\textbf{Question.} Suppose Ga droplets sit on GaAs(001) with the Ga and As fluxes switched off, and the large droplets grow at the expense of the small ones by exchanging adatoms. The droplets are three-dimensional, but the transport between them is two-dimensional. With what power of time does the mean radius grow when surface diffusion is the slow step, and with what power when attachment at the edge is? Would the powers change for strained islands such as quantum dots? I would like a derivation that includes the prefactors, and a numerical example.

\bigskip

\textbf{Answer.} For islands of fixed shape the mean radius grows as $t^{1/3}$ when attachment at the perimeter limits the exchange. When surface diffusion limits it, the law is $t^{1/4}$ up to a logarithmic factor, which comes from diffusion in two dimensions. A strain energy density that is independent of island size rescales the time and leaves both exponents unchanged. The derivation goes from the chemical potential of one island to its growth rate, and from there to the size distribution of the ensemble.

\subsection*{Premises}

\begin{enumerate}
\item All islands have the same shape. An island of base radius $r$ has perimeter $2\pi r$, volume $V=ar^3$ and surface and interface energy $br^2$, counted relative to the surface without the island. The constants $a$ and $b$ are positive. Each atom in an island occupies a volume $\Omega$.
\item An island stores an elastic energy $wV$, with $w$ independent of $r$. Islands do not interact elastically.
\item The temperature $T$ is constant. There is no deposition, evaporation or reaction, and islands neither move nor coalesce. The adatoms hold so small a share of the material that the island volume per unit substrate area, $h$, is taken as constant.
\item Adatoms form an ideal two-dimensional gas of areal density $c$ and diffusion coefficient $D$. The net number that join an island per unit time and unit length of perimeter is $\kappa\,[c(r)-c_{\rm eq}(r)]$. Here $c(r)$ is the density at the edge, $c_{\rm eq}(r)$ is the density in equilibrium with that island, and $\kappa$ is a velocity. Neither $D$ nor $\kappa$ depends on size or strain.
\item The diffusion field is quasi-stationary, and the other islands act as a mean field: $c$ takes a common value $\bar c(t)$ at a distance $L$ from the centre of each island. With $N$ islands per unit area, $L$ is defined by $\pi L^2N=1$, and $L\gg r$.
\item The ensemble coarsens self-similarly: its size distribution keeps its form while its scale grows.
\end{enumerate}

Further simplifications are stated at the step that uses them.

\subsection*{1. Adatom density in equilibrium with an island}

Let $\mu_0$ be the chemical potential of the unstrained bulk island material. The island has the excess energy $E=br^2+war^3$, and adding one atom raises its volume by $\Omega$. Its chemical potential is therefore
\begin{equation}
\mu(r)=\mu_0+\Omega\,\frac{dE/dr}{dV/dr}=\mu_0+\Omega w+\frac{2b\Omega}{3ar}.
\label{eq:mu}
\end{equation}
The ideal adatom gas has the chemical potential $\mu_0+k_BT\ln(c/c_0)$, where $c_0$ is the density in equilibrium with the unstrained bulk. Equating the two gives the Gibbs--Thomson relation
\begin{equation}
c_{\rm eq}(r)=c_\infty e^{\ell/r},\qquad
c_\infty=c_0\,e^{\Omega w/k_BT},\qquad
\ell=\frac{2b\Omega}{3ak_BT}.
\label{eq:gt}
\end{equation}
We take the typical radius to be much larger than the capillary length $\ell$ and use the linear form $c_{\rm eq}=c_\infty(1+\ell/r)$ for all islands. The mean field can then be expressed through a critical radius $r_c(t)$, defined by $\bar c=c_\infty(1+\ell/r_c)$, so that
\begin{equation}
\bar c-c_{\rm eq}(r)=c_\infty\ell\left(\frac1{r_c}-\frac1r\right).
\label{eq:drive}
\end{equation}

For a droplet, the shape is a spherical cap with surface tension $\gamma$, contact angle $\theta$ and radius of curvature $\rho=r/\sin\theta$. Its volume is $\frac{\pi}{3}\rho^3(1-\cos\theta)^2(2+\cos\theta)$. By Young's equation, covering the substrate changes the energy by $-\gamma\cos\theta$ per unit area. The surface and interface energy is thus $\gamma[2\pi\rho^2(1-\cos\theta)-\pi r^2\cos\theta]=3\gamma V/\rho$, which gives
\begin{equation}
a=\frac{\pi(1-\cos\theta)^2(2+\cos\theta)}{3\sin^3\theta},\qquad
b=3\gamma a\sin\theta,\qquad
\ell=\frac{2\gamma\Omega\sin\theta}{k_BT}.
\label{eq:cap}
\end{equation}

\subsection*{2. Growth rate of one island}

At a distance $s$ from the island centre, the stationary diffusion equation reads $\frac{d}{ds}\left(s\,\frac{dc}{ds}\right)=0$. Let $J=2\pi sD\,dc/ds$ be the number of atoms flowing inward per unit time. The solution with $c(L)=\bar c$ is
\begin{equation}
c(s)=\bar c-\frac{J}{2\pi D}\ln\frac Ls .
\end{equation}
The same current has to cross the perimeter, so $J=2\pi r\kappa\,[c(r)-c_{\rm eq}(r)]$. Eliminating $c(r)$ gives
\begin{equation}
J=\frac{2\pi\,[\bar c-c_{\rm eq}(r)]}{\dfrac{\ln(L/r)}{D}+\dfrac1{\kappa r}} .
\label{eq:J}
\end{equation}
The first term in the denominator is the resistance of diffusion, and the second is that of attachment.

Write $\ln(L/r)=\Lambda-\ln(r/r_c)$ with $\Lambda=\ln(L/r_c)$. We take $\Lambda$ to be large compared with the typical $|\ln(r/r_c)|$ and use the common value $\Lambda$ for all islands, while keeping its dependence on time. The volume balance $3ar^2\dot r=\Omega J$, together with \eqref{eq:drive} and \eqref{eq:J}, then yields
\begin{equation}
\dot r=\frac{G\,(r/r_c-1)}{r^3\left(\dfrac{\Lambda}{D}+\dfrac1{\kappa r}\right)},\qquad
G=\frac{2\pi\Omega c_\infty\ell}{3a}.
\label{eq:full}
\end{equation}
Islands larger than $r_c$ grow, and smaller ones shrink. At $r=r_c$ the ratio of the attachment resistance to the diffusion resistance is
\begin{equation}
\chi=\frac{D}{\kappa r_c\Lambda}.
\label{eq:chi}
\end{equation}
In each of the two limits we keep the dominant resistance for all islands. Both limits then have the form
\begin{equation}
\dot r=K_n\,\frac{r/r_c-1}{r^{\,n-1}},\qquad
\begin{cases}
n=3,\quad K_3=G\kappa, & \chi\gg1\ \text{(attachment)},\\
n=4,\quad K_4=GD/\Lambda, & \chi\ll1\ \text{(diffusion)}.
\end{cases}
\label{eq:law}
\end{equation}

Conservation of volume fixes $r_c$. It requires $\langle r^2\dot r\rangle=0$, where the brackets denote the average over islands. Inserting \eqref{eq:law} gives
\begin{equation}
r_c=\langle r\rangle\quad(n=3),\qquad
\frac1{r_c}=\left\langle\frac1r\right\rangle\quad(n=4).
\label{eq:rc}
\end{equation}

\subsection*{3. Self-similarity fixes the exponents}

Let $f(r,t)\,dr$ be the number of islands per unit area with radii between $r$ and $r+dr$. Islands change size continuously and disappear at $r=0$, so for $r>0$
\begin{equation}
\frac{\partial f}{\partial t}+\frac{\partial(\dot r f)}{\partial r}=0 .
\label{eq:cont}
\end{equation}
Premise 6 means $f=(N/r_c)\,\varphi(u)$ with $u=r/r_c$, where $\varphi$ is normalised to one and independent of time. Denote its moments by $m_j=\langle u^j\rangle$. The conserved volume is $h=Na\,m_3r_c^3$, and hence
\begin{equation}
N=\frac{h}{a\,m_3r_c^3},\qquad
f=\frac{h}{a\,m_3}\,\frac{\varphi(u)}{r_c^4}.
\label{eq:N}
\end{equation}
Introduce
\begin{equation}
\nu=\frac{K_n}{r_c^{\,n-1}\dot r_c},\qquad
g(u)=\nu\,\frac{u-1}{u^{\,n-1}}-u ,
\label{eq:nu}
\end{equation}
so that \eqref{eq:law} becomes $\dot r=\dot r_c\,(g+u)$. Apart from a common factor proportional to $\dot r_c/r_c^5$, the first term of \eqref{eq:cont} is $-4\varphi-u\varphi'$ and the second is $(g\varphi)'+\varphi+u\varphi'$. Their sum vanishes if
\begin{equation}
(g\varphi)'=3\varphi .
\label{eq:ode}
\end{equation}

Time enters \eqref{eq:ode} through $\nu$, which multiplies $[(u-1)u^{1-n}\varphi]'$. This factor cannot vanish identically, because $\varphi\propto u^{n-1}/(u-1)$ is not normalisable. Since $\varphi$ is independent of time, $\nu$ must be a constant, and it is positive because $r_c$ grows. Integrating its definition in \eqref{eq:nu} gives
\begin{equation}
r_c^n(t)=r_c^n(0)+\frac n\nu\int_0^tK_n\,dt' .
\label{eq:power}
\end{equation}
The mean radius is $\langle r\rangle=m_1r_c$ with constant $m_1$. For constant $K_n$ it therefore grows at long times as $t^{1/n}$, and by \eqref{eq:N} the island density falls as $t^{-3/n}$. These exponents hold whatever the value of $\nu$.

\subsection*{4. The distribution fixes the prefactors}

Near $u=0$ the function $g$ is negative. Up to its first zero, the normalised solution of \eqref{eq:ode} is
\begin{equation}
\varphi=-\frac{3S}{g}=-S',\qquad
S(u)=\exp\left(3\int_0^u\frac{du'}{g(u')}\right),
\label{eq:S}
\end{equation}
where $S(u)$ is the fraction of islands larger than $ur_c$. A zero of $g$ requires $\nu=u^n/(u-1)$ with $u>1$. The right-hand side has its minimum at $u_n$, with the value $\nu_n$:
\begin{equation}
u_n=\frac n{n-1},\qquad \nu_n=\frac{n^n}{(n-1)^{n-1}} .
\end{equation}
There are three cases.

\begin{itemize}
\item For $\nu<\nu_n$, $g$ has no zero and approaches $-u$ at large $u$. Then $S\propto u^{-3}$ and $\varphi\propto u^{-4}$, so $m_3$ diverges. A finite $h$ excludes this case.
\item For $\nu>\nu_n$, the distribution ends at a simple zero of $g$, where $S$ vanishes as a power of the distance from that zero.
\item For $\nu=\nu_n$, it ends at the double zero $u_n$, where $S$ vanishes faster than any power.
\end{itemize}

As a further premise we take a distribution whose upper edge vanishes faster than any power, which is the Lifshitz--Slyozov condition. It selects $\nu_3=27/4$ and $\nu_4=256/27$, for which $g$ factorises:
\begin{equation}
g_3=-\frac{(u-\frac32)^2(u+3)}{u^2},\qquad
g_4=-\frac{(u-\frac43)^2(u^2+\frac83u+\frac{16}3)}{u^3}.
\end{equation}
Integration of \eqref{eq:S} by partial fractions gives, for $u<3/2$ and $u<4/3$ respectively,
\begin{equation}
S_3=\left(1+\frac u3\right)^{-4/3}\left(1-\frac{2u}3\right)^{-5/3}\exp\left(-\frac{2u}{3-2u}\right),
\end{equation}
\begin{equation}
\begin{split}
S_4={}&\left(1-\frac{3u}4\right)^{-7/6}\left(1+\frac u2+\frac{3u^2}{16}\right)^{-11/12}\\
&\times\exp\left[-\frac{3u}{8-6u}-\frac1{6\sqrt2}\left(\arctan\frac{3u+4}{4\sqrt2}-\arctan\frac1{\sqrt2}\right)\right].
\end{split}
\end{equation}
Integration by parts turns the moments into $m_j=j\int_0^{u_n}u^{j-1}S\,du$ for $j\ge1$. For $n=3$ this gives $m_1=1$, as \eqref{eq:rc} requires. For $n=4$, numerical integration gives $m_1=$ 1.034 and $m_3=$ 1.176.

In the attachment limit $K_3$ is constant and $n/\nu_n=4/9$, so \eqref{eq:power} becomes
\begin{equation}
\boxed{\;\langle r\rangle^3=\langle r\rangle_{t=0}^3+\frac49\,G\kappa\,t\;}
\label{eq:third}
\end{equation}
In the diffusion limit $n/\nu_n=27/64$. Over an interval in which $\Lambda$ is treated as constant,
\begin{equation}
\boxed{\;r_c^4=r_c^4(0)+\frac{27}{64}\,\frac{GD}{\Lambda}\,t,\qquad \langle r\rangle=m_1r_c\;}
\label{eq:quarter}
\end{equation}

\subsection*{5. The logarithm in the diffusion limit}

By \eqref{eq:N} and $\pi L^2N=1$, the distance $L$ grows as $r_c^{3/2}$, which is faster than the radius. Therefore
\begin{equation}
\Lambda=\frac12\ln\frac{r_c}{r_*},\qquad r_*=\frac{\pi h}{a\,m_3}.
\label{eq:Lam}
\end{equation}
Step 3 allowed $K_n$ to depend on time, so $\nu_4$ and the distribution remain as found. Equation \eqref{eq:nu} now reads $4\Lambda r_c^3\dot r_c=\frac{27}{64}GD$. Because $d\Lambda/dr_c=1/(2r_c)$, its left-hand side is the time derivative of $r_c^4(\Lambda-\frac18)$. With an integration constant $t_0$,
\begin{equation}
\boxed{\;r_c^4\left(\Lambda-\frac18\right)=\frac{27}{64}\,GD\,(t-t_0)\;}
\label{eq:log}
\end{equation}
Logarithmic differentiation gives the local exponent
\begin{equation}
z=\frac{d\ln\langle r\rangle}{d\ln(t-t_0)}=\frac14-\frac1{32\Lambda}.
\label{eq:z}
\end{equation}
It approaches $1/4$ from below. At long times $\Lambda$ grows as $\frac18\ln t$, so that $\langle r\rangle\propto(t/\ln t)^{1/4}$.

Both $r_c$ and $\Lambda$ increase with time, so the ratio $\chi$ in \eqref{eq:chi} decreases. An ensemble that starts with $\chi\gg1$ follows \eqref{eq:third} at first and crosses over to diffusion control when $r_c\Lambda$ reaches $D/\kappa$.

\subsection*{6. Strain}

In \eqref{eq:mu} the elastic energy adds the same amount $\Omega w$ to the chemical potential of every island. It enters the growth law \eqref{eq:full} through $c_\infty$ in the overall factor $G$:
\begin{equation}
G(w)=G(0)\,e^{\Omega w/k_BT}.
\end{equation}
This factor cancels from the condition $\langle r^2\dot r\rangle=0$ that determines $r_c$. A strained and an unstrained ensemble with the same initial radii and otherwise equal parameters therefore pass through the same size distributions, the strained one faster by the factor $e^{\Omega w/k_BT}$. Under premises 1, 2 and 4 the exponents are unchanged.

\subsection*{7. Numerical illustration: Ga droplets without As flux}

We model Ga droplets on GaAs(001) as liquid caps with $w=0$. Premise 3 represents the absence of both fluxes, with the substrate taken as inert. Let $T=$ 700 K and $h=$ 0.3 nm, and let the ensemble start in the self-similar state with $r_c=$ 50 nm. The following parameters are assumed round values, so the results are those of the model:

\begin{itemize}
\item surface tension $\gamma=$ 0.7 J/m$^2$ and contact angle given by $\cos\theta=$ 0.5;
\item atomic volume $\Omega=$ 0.02 nm$^3$;
\item equilibrium adatom density $c_0=$ 0.01 nm$^{-2}$;
\item diffusion coefficient $D=$ 10⁻⁶ cm$^2$/s;
\item attachment velocity $\kappa=$ 0.1 m/s.
\end{itemize}

Equation \eqref{eq:cap} gives $a=$ 1.01 and $\ell=$ 2.51 nm, and \eqref{eq:full} gives $G=$ 0.00104 nm$^2$. With the moments for $n=4$, the initial state has $\langle r\rangle=$ 51.7 nm, $N=$ 2.02 × 10⁸ cm$^{-2}$, $L=$ 397 nm and $\Lambda=$ 2.07. The resistance ratio is $\chi=$ 0.0097, so diffusion limits the exchange and \eqref{eq:log} applies.

When the mean radius has doubled to 103 nm, the density has fallen by a factor of 8 to 2.53 × 10⁷ cm$^{-2}$, and $\Lambda$ has risen to 2.42. Call the initial and final values of the logarithm $\Lambda_i$ and $\Lambda_f$. By \eqref{eq:log} the doubling takes the time
\begin{equation}
t_2=\frac{64\,r_c^4(0)}{27\,GD}\left[16\left(\Lambda_f-\frac18\right)-\left(\Lambda_i-\frac18\right)\right],
\end{equation}
which is 4930 s. Holding $\Lambda$ at its initial value in \eqref{eq:quarter} gives the shorter time 4410 s.

The ratios that the derivation takes to be small have these initial values:

\begin{itemize}
\item linearised Gibbs--Thomson relation: $\ell/r_c=$ 0.050;
\item material held in adatoms: $\Omega\bar c/h=$ 7.0 × 10⁻⁴;
\item quasi-stationary diffusion: $L^2/(Dt_2)=$ 3.2 × 10⁻⁷;
\item separated islands: $r_c/L=$ 0.13;
\item common logarithm: $\langle(\ln u)^2\rangle^{1/2}/\Lambda=$ 0.087.
\end{itemize}

During the doubling, the local coarsening exponent \eqref{eq:z} of the model droplets rises from 0.235 to 0.237, below its limit of $1/4$.

The plot below shows the mean radius of the model droplets against time on logarithmic axes, for the parameters above and with all curves starting from $\langle r\rangle=$ 51.7 nm. With $\Lambda$ held at $\Lambda_i=$ 2.07, \eqref{eq:quarter} approaches the slope $1/4$, and the solution \eqref{eq:log} falls gradually below it as the logarithm grows. The attachment law \eqref{eq:third}, with its limiting slope $1/3$, would give much faster growth for the same $\kappa$, but the droplets do not follow it because diffusion is the slow step.

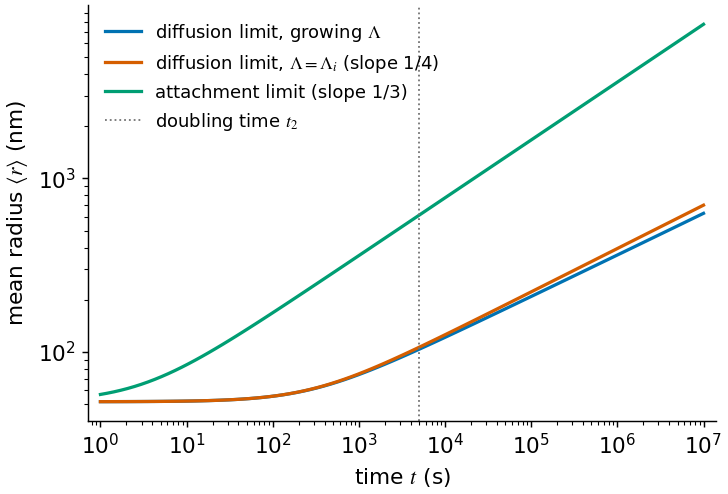

